\section*{Premises and conventions}

I derive the dipole that a strong laser field induces in a bound electron, the orbits that make up its spectrum, the frequency at which the spectrum ends, and the dependence of its phase on intensity. Until the numerical illustration I use atomic units, $\hbar=m_e=e=1$, with electron charge $-1$. The field is classical, monochromatic and polarised along $z$:
\begin{equation}
E(t)=-\frac{dA}{dt}=E_0\cos\omega t,\qquad A(t)=-A_0\sin\omega t,\qquad U_p=\frac{A_0^2}{4}.
\end{equation}
Here $A_0=E_0/\omega$, the vector potential is $\mathbf A=A\,\mathbf e_z$, and the ponderomotive energy $U_p$ is the cycle average of $A^2/2$. It is proportional to the intensity $I$. My premises are these.

\begin{enumerate}
\item One nonrelativistic electron couples to the field in the dipole approximation: $H=H_0+zE(t)$ with $H_0=-\nabla^2/2+V(\mathbf r)$. Before the field is slowly switched on, the electron occupies a bound state $|g\rangle$ of definite parity and energy $-I_p$.
\item Once the field has lifted the electron out of $|g\rangle$, I drop $V$ from its propagation. This is the strong-field approximation; it leaves out the other bound states and the depletion of $|g\rangle$.
\item In the dipole I keep the terms that connect $|g\rangle$ with the freed part of the wave function, and drop the term that connects the freed part with itself.
\item $U_p\gg\omega$ and $I_p\gg\omega$. I evaluate oscillatory integrals at the stationary points of their exponents, and treat the matrix elements as prefactors that do not move these points.
\end{enumerate}

\section*{The dipole}

Let $U(t,t_0)$ be the propagator of $H$. The state obeys
\begin{equation}
|\psi(t)\rangle=e^{iI_pt}|g\rangle-i\int_{-\infty}^{t}dt_0\,U(t,t_0)\,zE(t_0)\,e^{iI_pt_0}|g\rangle .
\label{eq:duhamel}
\end{equation}
To verify this I apply $i\partial_t$. The first term gives $H_0e^{iI_pt}|g\rangle$, the upper limit of the integral adds $zE(t)e^{iI_pt}|g\rangle$, and the propagator gives $H$ times the second term. The sum is $H|\psi\rangle$.

By premise 2 I replace $U$ with the propagator of $-\nabla^2/2+zE(t)$. With plane waves normalised to $\langle\mathbf k|\mathbf k'\rangle=\delta^3(\mathbf k-\mathbf k')$, this is
\begin{equation}
U_V(t,t_0)=\int d^3p\;|\mathbf p+\mathbf A(t)\rangle\langle\mathbf p+\mathbf A(t_0)|\,
\exp\Big[-\frac i2\int_{t_0}^{t}\big(\mathbf p+\mathbf A(t')\big)^2dt'\Big].
\end{equation}
Indeed, $i\partial_t$ acting on $e^{i(\mathbf p+\mathbf A)\cdot\mathbf r}$ gives $-z\,dA/dt=zE$, acting on the last factor it gives the kinetic energy, and $U_V(t_0,t_0)$ is the identity. The drift momentum $\mathbf p$ is conserved, and $\mathbf p+\mathbf A(t)$ is the velocity.

I define $D(t)=\langle\psi|z|\psi\rangle$, so that the electric dipole is $-D$, and $d(\mathbf k)=\langle\mathbf k|z|g\rangle$. Parity makes $\langle g|z|g\rangle$ vanish, and premise 3 leaves the two cross terms of \eqref{eq:duhamel}. They form the Lewenstein dipole,
\begin{equation}
D(t)=-i\int_{-\infty}^{t}dt_0\int d^3p\;d^*\big(\mathbf p+\mathbf A(t)\big)\,E(t_0)\,d\big(\mathbf p+\mathbf A(t_0)\big)\,e^{-iS}+\text{c.c.},
\label{eq:dipole}
\end{equation}
with the action
\begin{equation}
S(\mathbf p,t,t_0)=\int_{t_0}^{t}\Big[\tfrac12\big(\mathbf p+\mathbf A(t')\big)^2+I_p\Big]dt' .
\end{equation}
The term $I_p$ collects the bound-state phases $e^{-iI_pt}$ and $e^{iI_pt_0}$. The integrand describes release at $t_0$, free motion in the field for the time $\tau=t-t_0$, and recombination at $t$.

\section*{The spreading factor and the saddle equations}

The action is quadratic in $\mathbf p$, with gradient $\int_{t_0}^t(\mathbf p+\mathbf A)\,dt'$. Its stationary point therefore lies along $z$, and completing the square gives
\begin{equation}
p_s=-\frac1\tau\int_{t_0}^{t}A\,dt',\qquad
S=S_s(t,t_0)+\frac\tau2(\mathbf p-p_s\mathbf e_z)^2 ,
\end{equation}
where $S_s$ is the action at $p_s$. By premise 4 I take the matrix elements at $p_s$. With a convergence parameter $\epsilon\to0^+$, the remaining integral is a product of three Gaussians:
\begin{equation}
\int d^3k\;e^{-(\epsilon+i\tau)k^2/2}=\Big(\frac{2\pi}{\epsilon+i\tau}\Big)^{3/2}.
\end{equation}
Writing $v_0=p_s+A(t_0)$ and $v=p_s+A(t)$ for the initial and final velocities, I obtain
\begin{equation}
D(t)=-i\int_0^\infty d\tau\,\Big(\frac{2\pi}{\epsilon+i\tau}\Big)^{3/2}d^*(v\,\mathbf e_z)\,E(t_0)\,d(v_0\mathbf e_z)\,e^{-iS_s}+\text{c.c.}
\label{eq:spread}
\end{equation}
The factor $\tau^{-3/2}$ is the spreading of the freed wave packet, $\tau^{-1/2}$ for each direction.

A shift of both times by $\pi/\omega$ reverses $E$, $A$ and $p_s$. It leaves $S_s$ unchanged, and by parity also the product $d^*d$. Hence $D(t+\pi/\omega)=-D(t)$, and the spectrum consists of odd multiples of $\omega$. The amplitude at frequency $\Omega>0$ is the period average of $e^{i\Omega t}D(t)$. I follow the term written out in \eqref{eq:spread}, whose conjugate supplies the mirror image at $-\Omega$. Its exponential is $e^{i\Phi}$, with
\begin{equation}
\Phi(t,t_0)=\Omega t-S_s(t,t_0).
\end{equation}
Since $S$ is stationary in $\mathbf p$, the dependence of $p_s$ on the times drops out of the first derivatives:
\begin{equation}
\frac{\partial S_s}{\partial t_0}=-\frac{v_0^2}{2}-I_p,\qquad
\frac{\partial S_s}{\partial t}=\frac{v^2}{2}+I_p .
\end{equation}
Stationarity in $t_0$, $p$ and $t$ thus requires
\begin{align}
\tfrac12\big(p+A(t_0)\big)^2&=-I_p, \label{eq:s1}\\
\int_{t_0}^{t}\big(p+A(t')\big)\,dt'&=0, \label{eq:s2}\\
\tfrac12\big(p+A(t)\big)^2+I_p&=\Omega . \label{eq:s3}
\end{align}
The first equation conserves energy at release, the second returns the electron to its starting point, and the third conserves energy at emission. For $I_p>0$ the first has no real solution, so the stationary points are complex. These solutions are the quantum orbits, and each one that contributes enters the amplitude as a prefactor times $e^{i\Phi}$. In solving for them I treat $\Omega$ as continuous.

\section*{Reduction to one equation}

I write the phases of emission and release as $\varphi=\omega t=\sigma+\theta$ and $\varphi_0=\omega t_0=\sigma-\theta$, so that $\omega\tau=2\theta$. The scaled velocities are $u=v_0/A_0$ and $w=v/A_0$. Equations \eqref{eq:s1} and \eqref{eq:s3} become
\begin{equation}
u^2=-\gamma^2,\qquad \Omega=I_p+2U_pw^2,\qquad \gamma=\sqrt{\frac{I_p}{2U_p}},
\label{eq:scaled}
\end{equation}
where $\gamma$ is the Keldysh parameter. Equation \eqref{eq:s2} gives $p=A_0q$ with $q=\sin\sigma\,\sin\theta/\theta$. Expanding the sines in $u=q-\sin\varphi_0$ and $w=q-\sin\varphi$, I find
\begin{equation}
u=a\sin\sigma+b\cos\sigma,\qquad w=a\sin\sigma-b\cos\sigma,
\end{equation}
where
\begin{equation}
a=\frac{\sin\theta}{\theta}-\cos\theta\equiv\rho\cos\eta,\qquad b=\sin\theta\equiv\rho\sin\eta .
\end{equation}
In terms of the polar variables $\rho(\theta)$ and $\eta(\theta)$ these relations read $u=\rho\sin(\sigma+\eta)$ and $w=\rho\sin(\sigma-\eta)$. I solve the first for $\sigma$ and insert the result in the second:
\begin{align}
\sigma&=\pi-\eta-\arcsin(u/\rho), \label{eq:sigma}\\
w(\theta,u)&=\sqrt{\rho^2-u^2}\,\sin2\eta+u\cos2\eta . \label{eq:w}
\end{align}
The other branch of the arcsine describes the same family half a period away, with the signs of $u$ and $w$ reversed. The three saddle equations have become the single equation $w(\theta,u)=\pm\sqrt{(\Omega-I_p)/2U_p}$ for $\theta$.

I also need the derivatives with respect to $\theta$, denoted by primes. From $a'=b-a/\theta$ and $b'=b/\theta-a$, together with $\rho\rho'=aa'+bb'$ and $\rho^2\eta'=ab'-ba'$, I get
\begin{equation}
\rho'=-\frac{\rho\cos2\eta}{\theta},\qquad \eta'=\frac{\sin2\eta}{\theta}-1 .
\label{eq:derivs}
\end{equation}

\section*{Classical orbits}

At $u=0$ the electron starts at rest and the orbit is real. Its return velocity is $w_0=\rho\sin2\eta$, and \eqref{eq:derivs} gives
\begin{equation}
w_0'=-\rho\cos2\eta\,\Big(2-\frac{\sin2\eta}{\theta}\Big).
\label{eq:w0p}
\end{equation}
I first take flights shorter than one period, $0<\theta<\pi$. Here $b>0$, and $a>0$ because $\theta a=\int_0^\theta x\sin x\,dx$. For $\theta\le\pi/2$ this integral is less than $\theta^2b/2$, so that $\sin2\eta<2a/b<\theta$. For $\theta>\pi/2$ the inequality $\sin2\eta<\theta$ follows from $\sin2\eta\le1$.

Consequently $\eta$ falls monotonically, from $\pi/2$ at $\theta\to0$ to $0$ at $\theta=\pi$, and the bracket in \eqref{eq:w0p} is positive. Since $w_0=2ab/\rho>0$, these flights take the plus sign in the equation for $\theta$. The velocity $w_0$ vanishes at both ends and has a single maximum, at $\eta=\pi/4$. There $a=b$, that is,
\begin{equation}
\frac{\sin\theta_c}{\theta_c}-\cos\theta_c=\sin\theta_c,\qquad \omega\tau_c=2\theta_c=4.086.
\end{equation}
At this point $w_0=\rho_c=\sqrt2\sin\theta_c$, and the return energy $2U_pw_0^2$ takes the value
\begin{equation}
CU_p,\qquad C=2\rho_c^2=4\sin^2\theta_c=3.173.
\end{equation}
Longer flights stay below this value. For $\theta\ge\pi$ I have $w_0^2\le\rho^2=1-\sin2\theta/\theta+\sin^2\theta/\theta^2\le1+1/\pi+1/\pi^2$, which bounds their return energy by $2.84\,U_p$. From here on I keep to flights shorter than one period.

Each return energy below $CU_p$ is reached twice: by a short orbit with $\theta<\theta_c$ and by a long orbit with $\theta>\theta_c$. The release phase $\varphi_0=\pi-\eta-\theta$ has derivative $-\sin2\eta/\theta$ and falls from $\pi/2$ to $0$, so $E(t_0)>0$ on both orbits.

\section*{The sign of the imaginary velocity}

Equation \eqref{eq:scaled} allows $u=\pm i\gamma$. To choose the sign I perturb a classical orbit with $\theta\ne\theta_c$. The derivative $\partial p_s/\partial t_0=v_0/\tau$ vanishes on that orbit, so to first order in $\gamma$ equations \eqref{eq:s2} and \eqref{eq:s3} leave $p$ and $t$ unchanged. The release time alone moves, by an amount $\delta t_0$ fixed by $v_0=-E(t_0)\,\delta t_0$. For $u=-i\gamma$ this is $\delta t_0=i\sqrt{2I_p}/E(t_0)$.

Because $\Phi$ is stationary in both times, its derivative with respect to a parameter is the explicit one. In particular $d\Phi/dI_p=-\tau$. Integrating the imaginary part from $I_p=0$, where $\Phi$ is real, I find to leading order
\begin{equation}
\operatorname{Im}\Phi=\frac{(2I_p)^{3/2}}{3E(t_0)},\qquad |e^{i\Phi}|=e^{-\operatorname{Im}\Phi}.
\end{equation}
The choice $u=-i\gamma$ gives a tunnelling amplitude that decays as the field weakens. The opposite sign gives one that grows exponentially, and I discard it.

\section*{The quantum cutoff law}

The short and long solutions merge where the equation for $\theta$ has a double root. I call this point $\theta_*$:
\begin{equation}
\frac{\partial w}{\partial\theta}(\theta_*,u)=0,\qquad w_*=w(\theta_*,u),\qquad \Omega_*=I_p+2U_pw_*^2 .
\label{eq:merge}
\end{equation}
I define the cutoff as $\Omega_{\max}=\operatorname{Re}\Omega_*$, and derive in the next section the conditions under which the spectrum falls off there. Using $2U_p=I_p/\gamma^2$, I can write it as
\begin{equation}
\Omega_{\max}=CU_p+F(I_p/U_p)\,I_p,\qquad F=1+\frac{\operatorname{Re}w_*^2-\rho_c^2}{\gamma^2}.
\label{eq:law}
\end{equation}
The one parameter in \eqref{eq:w} is $u=-i\gamma$, so $F$ is a function of $I_p/U_p=2\gamma^2$.

For $I_p\ll U_p$ I expand \eqref{eq:w} in $u$ and $\delta=\theta-\theta_c$, with the abbreviation $k=1-1/\theta_c$. At $\theta_c$ I have $\sin2\eta=1$ and $\cos2\eta=0$. Equations \eqref{eq:derivs} and \eqref{eq:w0p} then give $\eta'=-k$, $(\cos2\eta)'=2k$ and $w_0''=-2\rho_ck(1+k)$. Through second order,
\begin{equation}
w=\rho_c-\rho_ck(1+k)\,\delta^2+2k\,u\,\delta-\frac{u^2}{2\rho_c}.
\end{equation}
There is no term linear in $u$ at $\delta=0$, so the cutoff contains no term of order $\sqrt{I_pU_p}$. Setting the derivative with respect to $\delta$ to zero gives
\begin{equation}
\delta_*=\frac{u}{\rho_c(1+k)},\qquad
w_*=\rho_c+\frac{k\,u^2}{\rho_c(1+k)}-\frac{u^2}{2\rho_c}=\rho_c-\frac{1-k}{1+k}\,\frac{u^2}{2\rho_c}.
\label{eq:shift}
\end{equation}
Since $(1-k)/(1+k)=1/(2\theta_c-1)$ and $u^2=-\gamma^2$, the square is $w_*^2=\rho_c^2+\gamma^2/(2\theta_c-1)$ to this order. Inserting it in \eqref{eq:law}, I arrive at
\begin{equation}
F(0)=\frac{\omega\tau_c}{\omega\tau_c-1}=1.324,\qquad
\Omega_{\max}\simeq 3.17\,U_p+1.32\,I_p\quad(I_p\ll U_p).
\label{eq:limit}
\end{equation}
Of the second term, one $I_p$ is the binding energy released on recombination. The remainder, $I_p/(\omega\tau_c-1)$, is return energy that the orbit owes to its imaginary initial velocity.

The order of the corrections follows from analyticity. As $w_0''\ne0$ at $\theta_c$, the implicit function theorem makes $\theta_*$ and $w_*$ power series in $u$ with real coefficients. With $u=-i\gamma$ the even powers are real and the odd powers imaginary. Hence $F=F(0)+O(I_p/U_p)$ and $\operatorname{Im}\Omega_*=O(\gamma I_p)$.

\section*{The spectrum near the cutoff}

Doing the $t_0$ integral at its stationary point leaves an integral over $t$ whose phase obeys $d\Phi/dt=\Omega-W(t)$, with $W=I_p+2U_pw^2$. By \eqref{eq:sigma} the emission phase is $\varphi=\pi-\eta+\theta-\arcsin(u/\rho)$. Its slope at the classical cutoff is $\varphi'=1+k\ne0$, so for small $\gamma$ the merging point is also a stationary point $t_*$ of $W(t)$. Near it I write $W=\Omega_*-\beta s^2/2$ with $s=t-t_*$. To leading order in $\gamma$,
\begin{equation}
\beta=-\frac{4U_p\rho_cw_0''\,\omega^2}{(1+k)^2}=4CU_p\omega^2\,\frac{\theta_c-1}{2\theta_c-1}>0 .
\end{equation}
The phase is then cubic in $s$. Apart from the factor $e^{i\Phi(t_*)}$ and the prefactor, the amplitude is
\begin{equation}
\int_{-\infty}^{\infty}ds\;e^{i(\Omega-\Omega_*)s+i\beta s^3/6}=\frac{2\pi}{\Delta}\operatorname{Ai}\Big(\frac{\Omega-\Omega_*}{\Delta}\Big),\qquad \Delta=\Big(\frac\beta2\Big)^{1/3}.
\label{eq:airy}
\end{equation}
By \eqref{eq:shift} the first-order shift of the emission phase, $(1+k)\delta_*-u/\rho_c$, vanishes. Both $t_*$ and $\Omega_*$ are therefore real through order $\gamma^2$, and to that order $|e^{i\Phi(t_*)}|$ does not depend on $\Omega$. The Airy function oscillates at negative argument, where the short and long orbits interfere, and decays monotonically at positive argument. Its argument in \eqref{eq:airy} has real part $(\Omega-\Omega_{\max})/\Delta$ and imaginary part $-\operatorname{Im}\Omega_*/\Delta$. Provided $|\operatorname{Im}\Omega_*|\ll\Delta$, the spectrum thus passes from oscillation to decay at $\Omega_{\max}$, over a width $\Delta$.

\section*{The dipole phase}

I separate the kinetic part of the action:
\begin{equation}
\Phi=\Omega t-I_p\tau-\frac{U_p}{\omega}\chi,\qquad \chi=2\int_{\varphi_0}^{\varphi}(q-\sin x)^2dx .
\label{eq:phase}
\end{equation}
Over this interval $\sin x$ integrates to $2\theta q$ and $\sin^2x$ to $\theta-\tfrac12\cos2\sigma\sin2\theta$, so
\begin{equation}
\chi=2\theta-\cos2\sigma\,\sin2\theta-\frac{4\sin^2\sigma\,\sin^2\theta}{\theta}.
\end{equation}
At fixed times $\chi$ does not contain $U_p$. Stationarity in the times then gives $d\Phi/dU_p=-\chi/\omega$ at fixed $\Omega$, $\omega$ and $I_p$. Since $U_p\propto I$, the phase of orbit $j$ (short or long) near a reference intensity $I_1$ is
\begin{equation}
\operatorname{Re}\Phi_j=\text{const}-\alpha_jI+O\big((I-I_1)^2\big),\qquad
\alpha_j=\frac{U_p}{\omega I}\operatorname{Re}\chi_j\Big|_{I_1}.
\label{eq:alpha}
\end{equation}
This holds where the two orbits are distinct, and its sign refers to a dipole component that oscillates as $e^{i\Phi-i\Omega t}$.

The classical orbits fix the ordering of the slopes for small $\gamma$. With $v_0=0$ the kinetic action changes along the family by $(v^2/2)\,dt$, so that $\chi'=2w_0^2\varphi'=2w_0^2(2-\sin2\eta/\theta)>0$. Thus $\chi$ rises monotonically from $0$ at $\theta=0$ to $2\pi$ at $\theta=\pi$. The long orbit has the larger $\alpha$, and the two slopes meet at the cutoff, where $\sigma=3\pi/4$ and $\chi=3.31$.

Equations \eqref{eq:law} and \eqref{eq:alpha} rest on premises 1 to 4, a monochromatic linearly polarised field and flights shorter than one period. Equation \eqref{eq:limit}, the value of $\beta$ and the ordering of the slopes use $I_p\ll U_p$ in addition. The passage of the spectrum from oscillation to decay at $\Omega_{\max}$ uses both $I_p\ll U_p$ and $|\operatorname{Im}\Omega_*|\ll\Delta$.

\section*{Numerical illustration: Li$^+$ at 800 nm}

I model Li$^+$ as one active electron with an assumed binding energy $I_p=75$ eV; the numbers below belong to this model. The wavelength is 800 nm and the intensity is $I=5 \times 10^{15}$ W/cm$^2$. Restoring SI units, I have $\hbar\omega=1.55$ eV and
\begin{equation}
U_p=\frac{e^2I}{2\varepsilon_0c\,m_e\omega^2}=298.8\ \text{eV}.
\end{equation}
The ratios in premise 4 are $U_p/\hbar\omega=193$ and $I_p/\hbar\omega=48.4$. Further, $I_p/U_p=0.251$ and $\gamma=0.354$.

An electron starting at rest would emit at most $CU_p+I_p=1023.1$ eV, and the limiting law \eqref{eq:limit} gives $1047.4$ eV. Solving \eqref{eq:merge} at the actual $\gamma$ by iteration from \eqref{eq:shift}, I find $\theta_*=2.04-0.184\,i$ and
\begin{equation}
F=1.315,\qquad \hbar\Omega_{\max}=1046.7\ \text{eV},\qquad \Omega_{\max}/\omega=675.4.
\end{equation}
The quantum shift $(F-1)I_p=23.6$ eV exceeds the leading-order width $\hbar\Delta=11.5$ eV of \eqref{eq:airy}, while $\hbar\operatorname{Im}\Omega_*=1.88$ eV is smaller than that width.

The photon energy $\hbar\Omega$ runs through the cutoff in the figure, where I plot the square of the Airy function in \eqref{eq:airy} at fixed $U_p=298.8$ eV and $I_p=75$ eV, neglecting $\operatorname{Im}\Omega_*$. The interference fringes of the short and long orbits end in a last maximum that lies above the classical limit of $1023.1$ eV. Beyond $\hbar\Omega_{\max}=1046.7$ eV the spectrum dies away on the scale $\hbar\Delta=11.5$ eV.

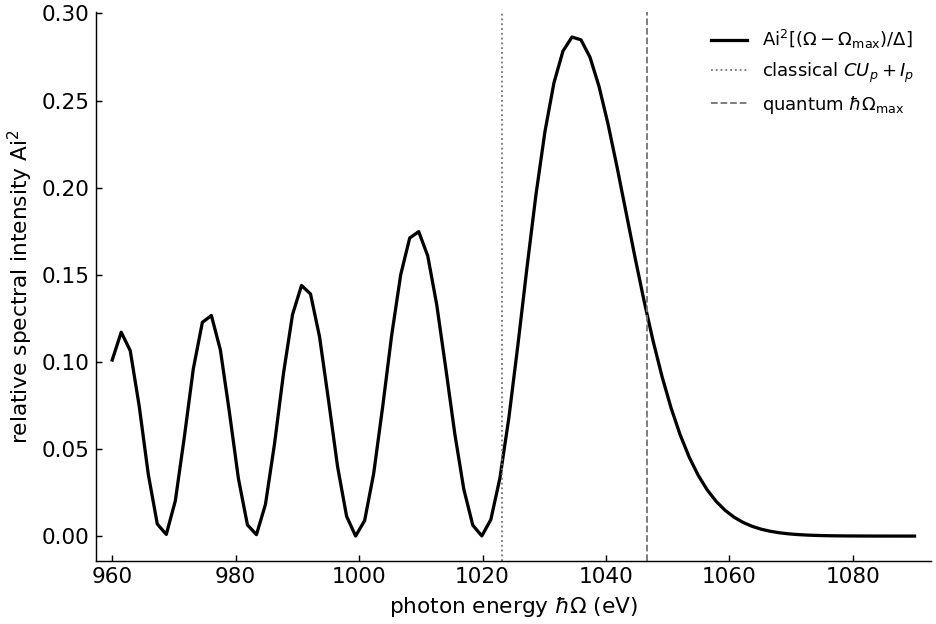

For the phases I take harmonic 501, at $776.5$ eV, and solve $w(\theta,-i\gamma)=\sqrt{(\hbar\Omega-I_p)/2U_p}$ for both orbits. I then raise the intensity by 2\,\%, solve again, and compare the change of \eqref{eq:phase} with the linear law \eqref{eq:alpha}.

\begin{center}
\begin{tabular}{lcc}
 & short orbit & long orbit\\
\hline
$\operatorname{Re}\varphi_0$ (rad) & $0.551$ & $0.136$\\
$\operatorname{Im}\varphi_0$ (rad) & $0.412$ & $0.351$\\
$\operatorname{Re}\omega\tau$ (rad) & $3.13$ & $4.93$\\
$\operatorname{Im}\Phi$ & $13.4$ & $11.4$\\
$\operatorname{Re}\chi$ & $1.27$ & $5.21$\\
$\alpha$ (rad cm$^2$/W) & $4.89 \times 10^{-14}$ & $2.01 \times 10^{-13}$\\
change of $\operatorname{Re}\Phi$ (rad) & $-4.80$ & $-20.2$\\
$-\alpha\,\delta I$ (rad) & $-4.89$ & $-20.1$\\
\hline
\end{tabular}
\end{center}

The spreading factor $|\tau|^{-3/2}$ of the long orbit is $0.512$ times that of the short orbit, and its phase slope is $4.11$ times as large. Over this intensity step $\delta I$, the linear law differs from the phase change by 1.8\,\% for the short orbit and by 0.40\,\% for the long orbit.